### The claim and its conventions

**Student:** I have a receiver front end built around a GaN HEMT, working at 3.5 GHz. You say that its 1 dB compression point fixes its third-order intercept. But compression is defined with one tone and the intercept with two. Why should one determine the other?

**Lecturer:** Because in the model I shall use, one nonlinear coefficient governs both. Take a memoryless front end, so that the output voltage $y$ at any instant depends on the input voltage $x$ at that same instant:

$$y=a_1x+a_3x^3,\qquad a_1a_3<0,$$

with real coefficients. Write $r=|a_3/a_1|$. The opposite signs then give

$$y=a_1\,(x-r x^3).$$

**Student:** Before you derive anything, fix the definitions. I have lost decibels to definitions before.

**Lecturer:** Here they are.

- Amplitudes are peak values. A tone of amplitude $A$ carries the input power $P=A^2/(2R_0)$, with the same input resistance $R_0$ in every test.
- $P_{1\mathrm{dB}}$ is the lowest single-tone input power at which the gain at the tone's own frequency is 1 dB below its small-signal value. The amplitude there is $A_{1\mathrm{dB}}$.
- IIP3 is defined with two tones of equal amplitude $A$. At small $A$ the output at each tone grows as $A$, and the third-order product beside the tones grows as $A^3$. Extend these two leading laws until they meet. The input power *per tone* at the meeting point is IIP3, and the amplitude per tone is $A_{\mathrm{IP3}}$.

The claim is

$$\mathrm{IIP3}-P_{1\mathrm{dB}}=-10\log_{10}\!\left(1-10^{-1/20}\right)\ \text{dB},$$

which is 9.64 dB. Neither $a_1$ nor $a_3$ appears.

### First derivation: expand the tones

**Student:** Then show me where they drop out. Start with one tone.

**Lecturer:** Put $x=A\cos\theta$, where $\theta$ advances uniformly in time. From $\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta$,

$$y=a_1\left(A-\tfrac34 rA^3\right)\cos\theta-\tfrac14a_1rA^3\cos3\theta .$$

The gain at the tone's frequency, divided by its small-signal value $a_1$, is $1-\tfrac34rA^2$. It starts at 1 and falls as $A$ grows. A drop of 1 dB in amplitude gain is a factor $10^{-1/20}$, so the first crossing satisfies

$$1-\tfrac34 rA_{1\mathrm{dB}}^2=10^{-1/20}.$$

With $D=1-10^{-1/20}$, which is 0.1087, this becomes

$$A_{1\mathrm{dB}}^2=\frac{4D}{3r}.$$

The factor $4D/3$ is 0.145.

**Student:** And if $a_1$ and $a_3$ had the same sign?

**Lecturer:** The relative gain would be $1+\tfrac34rA^2$. It rises with amplitude, so there is no compression point and no gap to discuss. That is why the sign condition belongs to the claim.

**Student:** Now the two tones.

**Lecturer:** Place them at $f_1=f_0-\delta$ and $f_2=f_0+\delta$, with phases $\theta_1$ and $\theta_2$:

$$x=A\cos\theta_1+A\cos\theta_2 .$$

The cube contains $A^3$ times the cross term $3\cos^2\theta_1\cos\theta_2$. Use $\cos^2\theta_1=\tfrac12(1+\cos2\theta_1)$, and then the product formula for cosines:

$$3\cos^2\theta_1\cos\theta_2=\tfrac32\cos\theta_2+\tfrac34\cos(2\theta_1+\theta_2)+\tfrac34\cos(2\theta_1-\theta_2).$$

The last term lies at $2f_1-f_2=f_0-3\delta$. Exchanging the tones gives its partner at $f_0+3\delta$. Each therefore has the output amplitude

$$\tfrac34|a_1|rA^3 .$$

**Student:** Could some other part of the cube land on the same frequency and alter that $\tfrac34$?

**Lecturer:** List the frequencies in $x^3$: $f_0\pm\delta$, $f_0\pm3\delta$, $3f_0\pm\delta$ and $3f_0\pm3\delta$. For $0<\delta<f_0/3$ they are all positive and distinct. With $\delta$ equal to 5 MHz, the tones sit at 3.495 and 3.505 GHz, and the products at 3.485 and 3.515 GHz.

The leading law for each tone is $|a_1|A$. Equate it to the product's amplitude:

$$|a_1|A_{\mathrm{IP3}}=\tfrac34|a_1|rA_{\mathrm{IP3}}^3\quad\Longrightarrow\quad A_{\mathrm{IP3}}^2=\frac{4}{3r}.$$

Now divide the two squared amplitudes:

$$\frac{A_{\mathrm{IP3}}^2}{A_{1\mathrm{dB}}^2}=\frac1D .$$

The power ratio equals this squared-amplitude ratio because $R_0$ is common. Taking $10\log_{10}$ gives the claim.

**Student:** I want numbers, and I want to choose one set of coefficients myself.

**Lecturer:** Fair. Both sets below are assumed model parameters, with $R_0$ equal to 50 Ω. They describe model front ends and are not measured properties of a GaN transistor.

| Quantity | Lecturer's set | Student's set |
|---|---:|---:|
| $a_1$ | 10 | 4 |
| $a_3$ in V⁻² | −1.5 | −0.4 |
| $A_{\mathrm{IP3}}$ in V | 2.98 | 3.65 |
| $A_{1\mathrm{dB}}$ in V | 0.983 | 1.20 |
| IIP3 in dBm | 19.49 | 21.25 |
| $P_{1\mathrm{dB}}$ in dBm | 9.85 | 11.61 |
| Difference in dB | 9.64 | 9.64 |

The individual points move with the coefficients, while the difference stays put.

**Student:** Here is my objection. At $A_{\mathrm{IP3}}$ your own single-tone gain is $1-\tfrac34rA_{\mathrm{IP3}}^2=0$. The tone has disappeared from the output!

**Lecturer:** Correct, and it shows why the definition speaks of extended leading laws. The intercept is a coefficient of small-signal behaviour expressed as a power. It is not an operating point at which the full output has two equal lines.

The input amplitude $A$ per tone is varied in the plot, with my coefficients $a_1$ = 10 and $a_3$ = −1.5 V⁻² held fixed; it shows the two extended leading laws and the full output at the frequency of a single tone. At $A_{1\mathrm{dB}}$ the full output is still close to the linear law. The extended laws meet at $A_{\mathrm{IP3}}$, 2.98 V, exactly where the full single-tone output has fallen to zero.

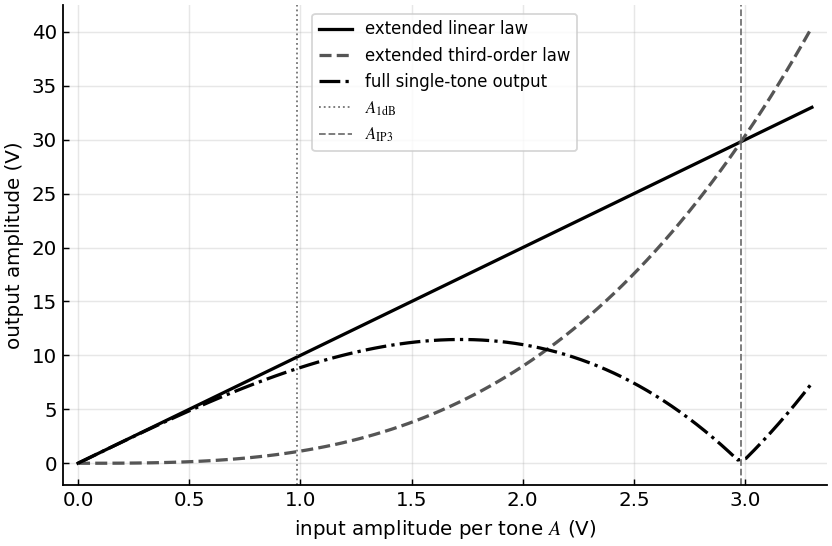

### Second derivation: follow the envelope

**Student:** The fraction $\tfrac34$ appeared twice and cancelled. That looks like luck. Can you get the gap without it?

**Lecturer:** Yes. Describe either test as a carrier with a signed envelope $E$:

$$x=E\cos\theta .$$

Cubing gives $x^3=E^3\cos^3\theta$. Write the cosine as half the sum of $e^{i\theta}$ and $e^{-i\theta}$. A product of three such sums contains the exponents $\pm1$ and $\pm3$, with positive weights that are equal for opposite exponents. Hence

$$\cos^3\theta=c_1\cos\theta+c_3\cos3\theta,\qquad c_1>0 .$$

I leave $c_1$ unevaluated. The part of the output around the carrier frequency is

$$y_{\mathrm c}=a_1E\,(1-\kappa E^2)\cos\theta,\qquad \kappa=c_1r>0 .$$

For one tone the envelope is constant, $E=A$. The 1 dB condition reads

$$\kappa A_{1\mathrm{dB}}^2=D .$$

**Student:** Two tones do not have a constant envelope.

**Lecturer:** They have a beating one. Let $\theta=(\theta_1+\theta_2)/2$ and $\psi=(\theta_2-\theta_1)/2$. The sum formula gives

$$A\cos\theta_1+A\cos\theta_2=A\,(2\cos\psi)\cos\theta,$$

so $E=A\,(2\cos\psi)$. The nonlinear part of $y_{\mathrm c}$ contains

$$E^3\cos\theta=A^3\,(2\cos\psi)^3\cos\theta=A^3\cdot2\,(3\cos\psi+\cos3\psi)\cos\theta .$$

Split the $3\psi$ term into its two sidebands:

$$A^3\,(2\cos3\psi)\cos\theta=A^3\left[\cos(\theta+3\psi)+\cos(\theta-3\psi)\right].$$

These are the products at $f_0\pm3\delta$, each with output amplitude $|a_1|\kappa A^3$. Setting this equal to $|a_1|A$ gives

$$\kappa A_{\mathrm{IP3}}^2=1 .$$

Division of the two conditions yields $A_{\mathrm{IP3}}^2/A_{1\mathrm{dB}}^2=1/D$ again.

**Student:** So $\kappa$ sets the scale of both tests, and the gap compares 1 with $D$.

**Lecturer:** That is the reason for the cancellation. The same gain law is probed once with a steady envelope and once with a beating one.

**Student:** The $\cos\psi$ term has a 3 in front. Does each tone compress sooner when both are present?

**Lecturer:** It does. That term returns $3\kappa A^3$ to each original tone, so the relative gain per tone is $1-3\kappa A^2$. Its 1 dB point has $\kappa A^2=D/3$. If you used that per-tone compression power, the gap would be 14.4 dB.

**Student:** And if I read both points at the output?

**Lecturer:** The intercept lies on the extended linear law, so it shifts by the full small-signal gain. The actual output at compression is 1 dB below that law. The output-referred gap is therefore 1 dB larger, 10.6 dB. The claim concerns input powers, with one tone for compression and power per tone for the intercept.

### What each route assumes

**Student:** You used the same cubic twice. Do the routes really assume different things?

**Lecturer:** They share the definitions, the common $R_0$, a gain that falls with amplitude, and $0<\delta<f_0/3$. Beyond that they differ.

The first route assumes an instantaneous voltage law with real, constant coefficients and no term above the cube. It works out the carrier coefficients explicitly, so it also delivers $A_{\mathrm{IP3}}$ and $A_{1\mathrm{dB}}$ separately in terms of $a_1$ and $a_3$.

**Student:** What about a square term, $a_2x^2$?

**Lecturer:** For one tone it produces a constant and a second harmonic. For two tones it produces frequencies $0$, $2\delta$, $2f_0$ and $2f_0\pm2\delta$. If $\delta<f_0/5$, none of these coincides with $f_0\pm\delta$ or $f_0\pm3\delta$. Our spacing meets that condition, so adding the square term leaves the gap unchanged.

**Student:** Then add a fifth-order term.

**Lecturer:** That does change it. For $a_5x^5$ the single-tone contribution at the carrier is $\tfrac58a_5A^5$. Let $s=\tfrac34rA^2$. The relative gain becomes

$$1-s+\rho s^2,\qquad \rho=\frac{10}{9}\frac{a_1a_5}{a_3^2}.$$

The leading $A^3$ law is untouched, because the new contribution to the product grows as $A^5$. So the intercept still has $s=1$, but compression now requires $s-\rho s^2=D$. For $\rho<0$ the positive root is

$$s_{1\mathrm{dB}}=\frac{1-\sqrt{1-4\rho D}}{2\rho},$$

and the gap is $-10\log_{10}s_{1\mathrm{dB}}$. In my model, an assumed $a_5$ of −0.2 V⁻⁴ moves the gap to 10.04 dB.

**Student:** And the envelope route?

**Lecturer:** It assumes the gain law $a_1(1-\kappa E^2)$ around the carrier, with $\kappa$ real and positive. The cubic supplies such a law, but the envelope calculation does not ask where the law came from. What it does require is the same $\kappa$ for a steady envelope and for a beating one.

**Student:** Suppose the gain responds differently to the beat. Which test notices?

**Lecturer:** Split the squared envelope:

$$E^2=A^2\,(2+2\cos2\psi).$$

Let the steady part reduce the gain with coefficient $\kappa_0$, and the part at the beat frequency $2\delta$ with coefficient $\kappa_2$, both real and positive. Multiplying the beat part by $E$ gives

$$A\,(2\cos\psi)\cdot2\kappa_2A^2\cos2\psi=2\kappa_2A^3(\cos\psi+\cos3\psi).$$

The steady part multiplied by $E$ gives no $3\psi$ term. Thus the intercept obeys $\kappa_2A_{\mathrm{IP3}}^2=1$, while single-tone compression obeys $\kappa_0A_{1\mathrm{dB}}^2=D$. The gap becomes

$$-10\log_{10}D+10\log_{10}\frac{\kappa_0}{\kappa_2}\ \text{dB}.$$

For an assumed ratio $\kappa_2/\kappa_0$ of 0.5, it is 12.6 dB. Setting $\kappa_2=\kappa_0$ restores the fixed gap of 9.64 dB.